# Two-centre form factor and the bonded hydrogen: limits and scaling

## Conventions and premises

- $F(\mathbf q)=\int\rho(\mathbf r)\,e^{i\mathbf q\cdot\mathbf r}d^3r$ in electrons; $q=4\pi\sin\theta/\lambda$.
- X-rays: elastic, single scattering, no resonance. Neutrons: nuclear scattering from a point nucleus. Nuclei are at rest.
- Hydrogen orbital $a$ at $\mathbf A$, partner orbital $b$ at $\mathbf B$: normalised s Gaussians of exponents $\alpha,\beta$, with $\mathbf R=\mathbf B-\mathbf A$ and $p=\alpha+\beta$.
- Two electrons occupy $(a+b)/\sqrt{2(1+S)}$. The equal coefficients are an assumption of the model.

The density is $(a^2+b^2+2ab)/(1+S)$. Completing the square in $ab$ gives

$$f_{ab}=S\,e^{i\mathbf q\cdot\mathbf P}e^{-q^2/4p},\qquad \mathbf P=\frac{\alpha\mathbf A+\beta\mathbf B}{p},$$

$$S=S_0e^{-\mu R^2},\qquad S_0=\left(\frac{2\sqrt{\alpha\beta}}{p}\right)^{3/2},\qquad \mu=\frac{\alpha\beta}{p}.$$

## Symmetric case: H₂

For $\alpha=\beta$ and the origin at midbond,

$$F=\frac{2f\cos(\mathbf q\cdot\mathbf R/2)+2f_{ab}}{1+S}=2e^{-q^2/8\alpha}\,\frac{\cos(\mathbf q\cdot\mathbf R/2)+S}{1+S}.$$

- Small $q$: $F\simeq2-\dfrac{q^2}{4\alpha}-\dfrac{(\mathbf q\cdot\mathbf R)^2}{4(1+S)}$.
- Small $R$: $F\simeq2e^{-q^2/8\alpha}\left[1-(\mathbf q\cdot\mathbf R)^2/16\right]$, since $S\to1$.
- Large $R$: with $c=\cos(\mathbf q\cdot\mathbf R/2)$, $F\simeq2e^{-q^2/8\alpha}[c+S(1-c)]$.
- Crossover in $q$ along the bond: the first zero, $q=(2/R)\arccos(-S)$.

## The bonded hydrogen

Assign to hydrogen $a^2$ and half of the overlap density. With the proton as origin,

$$h(\mathbf q)=(1-x)e^{-q^2/8\alpha}+x\,e^{i\mathbf q\cdot\mathbf d}e^{-q^2/4p},\qquad x=\frac{S}{1+S},\quad \mathbf d=\frac{\beta}{p}\mathbf R.$$

Then $h(0)=1$. Fit a floating sphere $e^{i\mathbf q\cdot\boldsymbol\delta}e^{-q^2\sigma^2/2}$ by matching $\ln h$ at order $q$, and its directional mean at order $q^2$:

$$\delta=xd=\frac{S}{1+S}\,\frac{\beta R}{\alpha+\beta},\qquad
\sigma^2=\frac{1-x}{4\alpha}+\frac{x}{2p}+\frac{x(1-x)d^2}{3}.$$

The shift points into the bond. If the partner's position is taken at its nucleus, the X-ray distance is $R-\delta$ and the neutron distance is $R$.

**Dimensional analysis.** All parameters are powers of length. Hence $h$ depends on $u=\alpha R^2$, $t=\beta/\alpha$, $q/\sqrt\alpha$ and the angle between $\mathbf q$ and $\mathbf R$; $\delta/R$ depends on $u$ and $t$ alone.

## Limits of the shift

**Bond length, at fixed exponents.**

- Small $R$: $\delta\simeq\dfrac{S_0}{1+S_0}\dfrac{\beta R}{p}\left[1-\dfrac{\mu R^2}{1+S_0}\right]$, linear in $R$.
- Large $R$: $\delta\simeq\dfrac{\beta R}{p}S(1-S)$, with Gaussian decay.
- Crossover: $\dfrac{d\ln\delta}{d\ln R}=1-\dfrac{2\mu R^2}{1+S}$, so the maximum lies at $2\mu R^2=1+S$.

**Exponent ratio, at fixed $\alpha$ and $R$.**

- $t\to0$: $\delta/R\simeq t\,s(1-s)$ with $s=2^{3/2}t^{3/4}$. The overlap density sits near the proton.
- $t\to\infty$: $\delta/R\simeq s(1-s)$ with $s=2^{3/2}t^{-3/4}e^{-u}$. The overlap vanishes.
- Crossover: setting $d\ln\delta/d\ln t=0$ gives $\tfrac34(t^2-1)+ut=(1+S)(1+t)$.

## Limits of the width

Compare $\sigma^2$ with the variance $1/4\alpha$ of $a^2$:

$$B\equiv4\alpha\sigma^2=1+x\left[\frac43(1-x)\frac{ut^2}{(1+t)^2}-\frac{t-1}{t+1}\right].$$

The first term in the bracket is the spread between the two centres. The second is the narrowness of the overlap density when $t>1$.

- Small $u$, with $x_0=S_0/(1+S_0)$: $B\simeq1-x_0\dfrac{t-1}{t+1}+x_0(1-x_0)\dfrac{t(7t-3)}{3(1+t)^2}u$.
- Large $u$: $B-1\simeq S\left[\dfrac{4ut^2}{3(1+t)^2}-\dfrac{t-1}{t+1}\right]$, positive and decaying.
- Crossover $B=1$, for $t>1$: $\dfrac{u}{1+S}=\dfrac{3(t^2-1)}{4t^2}$.

For $t=1$ and $R>0$ the overlap broadens the sphere. Contraction relative to a free atom then needs a larger $\alpha$.

For the free atom with a fixed nucleus, one Gaussian has the energy $E/E_h=\tfrac32\alpha a_0^2-2\sqrt{2\alpha a_0^2/\pi}$. Its minimum is at $\alpha_0=8/(9\pi a_0^2)$. With $\alpha=\zeta^2\alpha_0$ in the bond,

$$\frac{\sigma^2}{\sigma_0^2}=\frac{B}{\zeta^2},\qquad\sigma_0^2=\frac1{4\alpha_0}.$$

The fitted hydrogen is contracted if $\zeta^2>B$.

## Limits in momentum transfer

Take $\mathbf q$ along the bond. The phase of $h$ divided by $q$ is an apparent shift:

$$\delta(q)\simeq\delta-\frac{\kappa_3q^2}{6},\qquad
\kappa_3=x(1-x)d\left[(1-2x)d^2-\frac{3(\beta-\alpha)}{4\alpha p}\right].$$

The ratio of the overlap term to the proton-centred term has modulus

$$r(q)=S\exp\left[\frac{(\beta-\alpha)q^2}{8\alpha p}\right].$$

- $\beta>\alpha$: at large $q$, $h\simeq x\,e^{iqd}e^{-q^2/4p}(1+r^{-1}e^{-iqd})$, a scatterer at $\mathbf P$.
- $\beta<\alpha$: at large $q$, $h\simeq(1-x)e^{-q^2/8\alpha}(1+re^{iqd})$, a scatterer at the proton.
- $\beta=\alpha$: $r=S$ at every $q$. The phase stays bounded, so $\delta(q)\to0$ as $1/q$.

Three scales separate the regimes:

- $\sqrt{8\alpha}$, where the proton-centred term has fallen by a factor $e$;
- $\pi/d$, where the two terms are in antiphase;
- for $\beta>\alpha$, $q_\times=\sqrt{8\alpha p\ln(1/S)/(\beta-\alpha)}$, where $r=1$.

## Numbers: a model O–H bond for ice Ih

Assumed parameters: $R=$ 1.0 Å, $\zeta=$ 1.2, and one s Gaussian of exponent $\beta=$ 3.0 Å⁻² for the oxygen bonding orbital. The results belong to this model.

| Quantity | Value |
|---|---|
| $\alpha$ | 1.45 Å⁻² |
| $u$, $t$ | 1.45, 2.06 |
| $S$, $x$ | 0.341, 0.254 |
| $d$ | 0.673 Å |
| Shift $\delta$ | 0.171 Å |
| Neutron distance $R$ | 1.0 Å |
| X-ray distance $R-\delta$ | 0.829 Å |
| $B$ | 1.08 |
| $\sigma/\sigma_0$ | 0.865 |

Here $B>1$: the overlap broadens the sphere, and the larger orbital exponent produces the net contraction.

**Position among the crossovers.** The shift is largest at $R=$ 0.858 Å, and $B=1$ at $R=$ 0.771 Å. The model bond is longer than both. Its local scaling is $\delta\propto R^{n}$ with $n=$ −0.461, so stretching reduces the shift. At fixed $\alpha$ and $R$ the shift peaks at $t=$ 1.64, below the model's $t$.

| Form for $\delta$ | Leading (Å) | With correction (Å) |
|---|---|---|
| Small $R$ | 0.321 | 0.156 |
| Large $R$ | 0.230 | 0.151 |

Both leading forms exceed the full $\delta$; both corrected forms fall below it.

The shift $\delta$ is plotted against the bond length $R$ on logarithmic axes, together with its two leading forms, at fixed $\alpha=$ 1.45 Å⁻² and $\beta=$ 3.0 Å⁻². The full curve follows the linear form at small $R$, turns over at $R=$ 0.858 Å and approaches the large-$R$ form as it decays. Around the maximum both leading forms lie visibly above it.

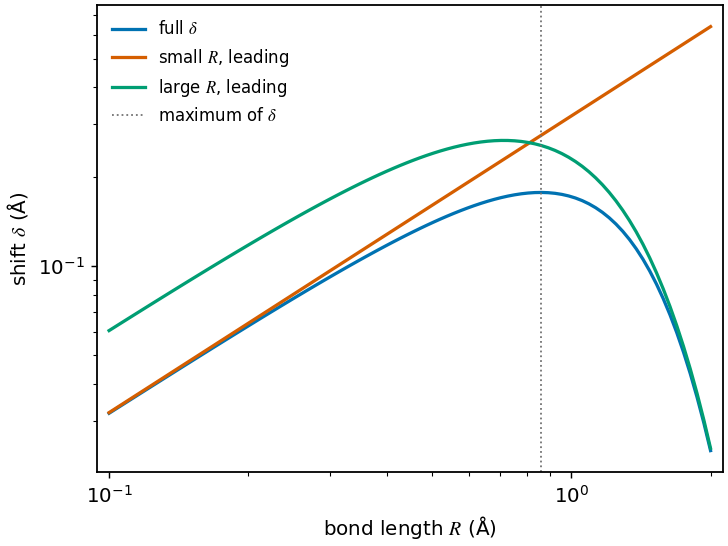

**Momentum transfer.** The scales are $\sqrt{8\alpha}=$ 3.41 Å⁻¹, $\pi/d=$ 4.67 Å⁻¹ and $q_\times=$ 6.01 Å⁻¹.

| $q$ (Å⁻¹) | $\delta(q)$ from the phase (Å) | To order $q^2$ (Å) |
|---|---|---|
| 1 | 0.170 | 0.170 |
| 2 | 0.166 | 0.167 |
| 4 | 0.110 | 0.156 |

The apparent shift falls along these three values. At the last, which lies beyond $\sqrt{8\alpha}$, the series overestimates it. The X-ray distance $R-\delta$ above is therefore the small-$q$ limit; a distance read from the phase depends on $q$, while the neutron distance remains $R$.